# Appendix: Gas stored in the growing oxide and the Deal–Grove law with product out-diffusion

The Deal–Grove law for an oxidation that releases a gas rests on the quasi-steady assumption: at each instant the fluxes of oxidant and product are uniform across the oxide. This neglects the gas dissolved in the oxide, whose amount changes as the layer thickens. The correction is derived here for silicon nitride, which releases N$_2$:

$$\mathrm{Si_3N_4+3\,O_2\rightarrow 3\,SiO_2+2\,N_2}.$$

Each SiO$_2$ unit formed consumes $a=1$ molecule of O$_2$ and releases $b=2/3$ molecule of N$_2$. The symbols $a$ and $b$ are kept, so that the formulas also cover silicon carbide oxidised to SiO$_2$ and CO, for which $a=3/2$, $b=1$ and the product is CO.

## Premises and the quasi-steady law

The oxide has thickness $x(t)$ and contains $N$ units of SiO$_2$ per volume. The coordinate $y$ is fixed to the oxide, with the gas at $y=0$ and the nitride at $y=x$. Dissolved O$_2$ and N$_2$ have concentrations $C_O$ and $C_N$ and constant diffusivities $D_O$ and $D_N$. The nitride dissolves neither gas. The ambient is pure O$_2$ and surface exchange is fast, so that $C_O(0)=C^*$ and $C_N(0)=0$.

With $v=dx/dt$, the reaction rate per area is

$$Nv=K_fC_O(x)-K_rC_N(x).$$

This linear law is a premise. Its coefficients are effective constants for one temperature and one oxygen pressure; mass action for the overall reaction would put $C_N^{2/3}$ in the reverse term.

The quasi-steady assumption enters when the interface concentrations are eliminated. Uniform fluxes $aNv$ inward and $bNv$ outward imply linear profiles, hence

$$C_O(x)=C^*-\frac{aNv\,x}{D_O},\qquad C_N(x)=\frac{bNv\,x}{D_N}.$$

Substitution in the rate law gives

$$Nv=\frac{K_fC^*}{1+Sx},\qquad S=\frac{aK_f}{D_O}+\frac{bK_r}{D_N}.$$

Integration from bare nitride at $t=0$ yields

$$x^2+Ax=Bt,\qquad A=\frac{2}{S},\qquad B=\frac{2K_fC^*}{NS}.$$

If the O$_2$ term dominates $S$, then $B=2D_OC^*/(aN)$. If the N$_2$ term dominates, then $B=2D_NK_fC^*/(bNK_r)$.

## The balance without the assumption

Both gases now obey the time-dependent diffusion equation $\partial_tC=D\,\partial_y^2C$. The interface moves, so the oxide formed during $dt$ must also be filled with dissolved gas at the interface concentration. Conservation of each species gives

$$-D_O\,\partial_yC_O\big|_x=\left[aN+C_O(x)\right]v,\qquad
D_N\,\partial_yC_N\big|_x=\left[bN-C_N(x)\right]v.$$

Some of the arriving O$_2$ fills new oxide instead of reacting. Some of the released N$_2$ stays in new oxide instead of diffusing out.

Define the first moments

$$M_O=\int_0^x y\,C_O\,dy,\qquad M_N=\int_0^x y\,C_N\,dy.$$

Differentiating $M_O$, with the moving upper limit included, and integrating by parts gives

$$\begin{aligned}
\frac{dM_O}{dt}&=xC_O(x)v+D_O\left[x\,\partial_yC_O\big|_x-C_O(x)+C^*\right]\\
&=-aNxv+D_O\left[C^*-C_O(x)\right].
\end{aligned}$$

The terms with $xC_O(x)v$ cancel. The same steps for N$_2$ give

$$\frac{dM_N}{dt}=bNxv-D_NC_N(x).$$

The interface concentrations are therefore

$$C_O(x)=C^*-\frac{aNxv}{D_O}-\frac{1}{D_O}\frac{dM_O}{dt},\qquad
C_N(x)=\frac{bNxv}{D_N}-\frac{1}{D_N}\frac{dM_N}{dt}.$$

These relations use no steady profile. A growing store lowers both interface concentrations. Less O$_2$ slows the forward reaction, while less N$_2$ weakens the reverse reaction, so the two stores act on the growth with opposite signs:

$$Nv(1+Sx)=K_fC^*-\frac{K_f}{D_O}\frac{dM_O}{dt}+\frac{K_r}{D_N}\frac{dM_N}{dt}.$$

Since $x$, $M_O$ and $M_N$ vanish at $t=0$, integration over time gives

$$x^2+Ax+\frac{2}{NS}\left(\frac{K_fM_O}{D_O}-\frac{K_rM_N}{D_N}\right)=Bt.$$

The whole effect of the assumption is contained in the bracket.

## First correction

The expansion parameter is $C^*/N$, with the thickness, diffusivities and rate coefficients held fixed. The velocity $v$ is proportional to $C^*/N$ in leading order. Time derivatives therefore change the steady profiles by a relative amount of first order in $C^*/N$. The bracket already carries one factor $C^*/N$ after division by $N$, so the steady profiles suffice for its first-order value:

$$M_O=\frac{C^*x^2}{2}-\frac{aNv\,x^3}{3D_O},\qquad
M_N=\frac{bNv\,x^3}{3D_N}.$$

Three dimensionless quantities simplify the result:

$$\varphi=\frac{aK_f}{D_OS},\qquad
\theta=\frac{Sx}{1+Sx}=\frac{2x}{A+2x},\qquad
r=\frac{D_O}{D_N}.$$

Here $\varphi$ is the share of O$_2$ in the diffusion term $S$, and $\theta$ runs from 0 for a thin oxide to 1 in the parabolic limit. Inserting the moments and $Nv=K_fC^*/(1+Sx)$ gives

$$x^2+Ax+\varepsilon x^2=Bt,$$

$$\boxed{\;\varepsilon=\frac{C^*\varphi}{aN}\left\{1-\frac{2\theta}{3}\left[\varphi+(1-\varphi)r\right]\right\}\;}$$

A positive $\varepsilon$ means that a given thickness is reached later than the quasi-steady law states; a negative one means that it is reached earlier. The shift in time at fixed thickness, and the shift in thickness at fixed time, are to first order

$$\Delta t=\frac{\varepsilon x^2}{B},\qquad
\frac{\Delta t}{t}=\frac{\varepsilon x}{x+A},\qquad
\Delta x=-\frac{\varepsilon x^2}{2x+A}.$$

In the parabolic limit $x^2=B't$, with $B'=B/(1+\varepsilon_\infty)$ and $\varepsilon_\infty=\varepsilon(\theta=1)$.

Two limits show the opposing signs. For O$_2$ control, $\varphi=1$ and $\varepsilon_\infty=C^*/(3aN)$, a delay. For N$_2$ control, reached by letting $D_O\to\infty$ at fixed $D_N$, $K_f$ and $K_r$, the result is $\varepsilon_\infty=-2K_fC^*/(3bNK_r)$, an advance. The interface concentration of N$_2$ is then $K_fC^*/K_r$, so the advance measures the N$_2$ held at the interface against the N$_2$ released per volume of oxide.

If growth starts from an oxide of thickness $x_i$ that already has the steady profiles, the right side becomes $B(t+\tau)$ with $B\tau=x_i^2+Ax_i+\varepsilon(x_i)x_i^2$.

## Check against the similarity solution

In the parabolic limit the full diffusion problem has a solution in $z=y/x$, with $x^2=B't$. The profiles are error functions. Let

$$G(q)=\sqrt{\pi q}\;e^{q}\,\mathrm{erf}\sqrt q,\qquad
\beta=\frac{B'}{4D_O}.$$

The boundary conditions then give

$$\frac{C_O(x)}{N}=\frac{C^*/N-aG(\beta)}{1+G(\beta)},\qquad
\frac{C_N(x)}{N}=\frac{bG(r\beta)}{1+G(r\beta)}.$$

Because $v\to0$ as the oxide thickens, the rate law reduces to $K_fC_O(x)=K_rC_N(x)$. This single equation determines $\beta$ and hence $B'$, without an expansion in $C^*/N$. For the model below, its numerical root gives $B/B'-1=$ −3.64 × 10⁻⁵, while the first-order formula gives $\varepsilon_\infty=$ −3.64 × 10⁻⁵.

## Size for a nitride model

Consider a model silicon nitride film oxidised in pure O$_2$. All its material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $N$ | 2.2 × 10²² cm$^{-3}$ |
| $C^*$ | 5 × 10¹⁶ cm$^{-3}$ |
| $D_O$ | 10⁻⁸ cm$^2$/s |
| $D_N$ | 10⁻¹⁰ cm$^2$/s |
| $K_f$ | 10⁻⁴ cm/s |
| $K_r$ | 2 × 10⁻⁶ cm/s |

They give $A=$ 857 nm, $B=$ 1.95 nm$^2$/s, $\varphi=$ 0.429 and $r=$ 100. The correction follows from the boxed formula:

| Oxide thickness | $\theta$ | $\varepsilon$ | $\Delta t/t$ |
|---|---|---|---|
| 5 nm | 0.0115 | 5.43 × 10⁻⁷ | 3.15 × 10⁻⁹ |
| 50 nm | 0.104 | −2.93 × 10⁻⁶ | −1.62 × 10⁻⁷ |
| 500 nm | 0.538 | −1.92 × 10⁻⁵ | −7.06 × 10⁻⁶ |
| parabolic limit | 1 | −3.64 × 10⁻⁵ | −3.64 × 10⁻⁵ |

The sign changes within the table. In the thinnest layer the stored O$_2$ prevails and delays growth. In the thicker layers the stored N$_2$ prevails and advances it. The two effects cancel where the braces in $\varepsilon$ vanish:

$$x_0=\frac{A}{2}\,\frac{3}{2\Lambda-3},\qquad \Lambda=\varphi+(1-\varphi)r,$$

provided that $\Lambda>3/2$. For the model, $x_0=$ 11.5 nm.

At what thickness does the stored N$_2$ begin to outweigh the stored O$_2$? The plot shows the magnitudes of their opposing contributions to $\varepsilon$ against oxide thickness, with $C^*/N=$ 2.27 × 10⁻⁶, $A=$ 857 nm, $\varphi=$ 0.429 and $r=$ 100 held fixed. The O$_2$ part changes little, while the N$_2$ part grows with thickness, overtakes it at $x_0=$ 11.5 nm and levels off towards the parabolic limit.

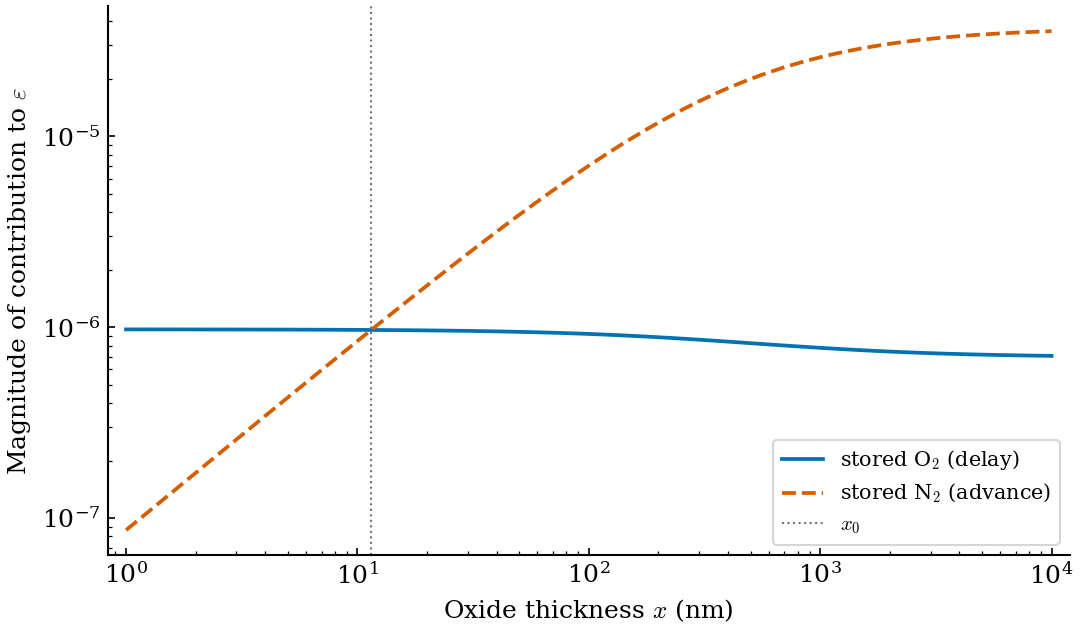

At 50 nm the quasi-steady growth time is 2.33 × 10⁴ s. The correction to it is −0.00376 s, and the correction to the thickness at fixed time is 7.66 × 10⁻⁶ nm.

Since $\varepsilon$ is linear in $\theta$, it lies between its thin-oxide value $C^*\varphi/(aN)=$ 9.74 × 10⁻⁷ and $\varepsilon_\infty$. The second has the larger magnitude here. As $x/(x+A)<1$, the relative shift in time stays below $|\varepsilon_\infty|$ at every finite thickness, and thus below one part in ten thousand.

## Dependence on the assumed rates

The coefficients $K_f$ and $K_r$ enter $\varepsilon_\infty$ through $\varphi$ alone once $C^*/N$ and $r$ are fixed. The largest possible advance can therefore be found without knowing them. For $r>3/2$, setting the derivative of $\varepsilon_\infty$ with respect to $\varphi$ to zero gives

$$\varphi_m=\frac{2r-3}{4(r-1)},\qquad
-\varepsilon_\infty\le\frac{C^*}{aN}\,\frac{(2r-3)^2}{24(r-1)}.$$

On the positive side, for $r>1$, $\varepsilon_\infty$ is a convex function of $\varphi$ that equals 0 at $\varphi=0$ and $C^*/(3aN)$ at $\varphi=1$, so the delay cannot exceed $C^*/(3aN)$. With the assumed $C^*$, $N$, $D_O$ and $D_N$, the advance is at most 3.71 × 10⁻⁵, whatever the two rate coefficients are.

The bound increases with $r$ for $r>3/2$. To reach an advance of size $\eta$, the diffusivity ratio must be at least

$$r_\eta=3q+\frac32+\sqrt{9q^2+3q},\qquad q=\frac{\eta aN}{C^*}.$$

For $\eta=$ 1 % and the assumed $C^*/N$, this first-order estimate is $r_\eta=$ 26402, compared with the model's ratio of 100. 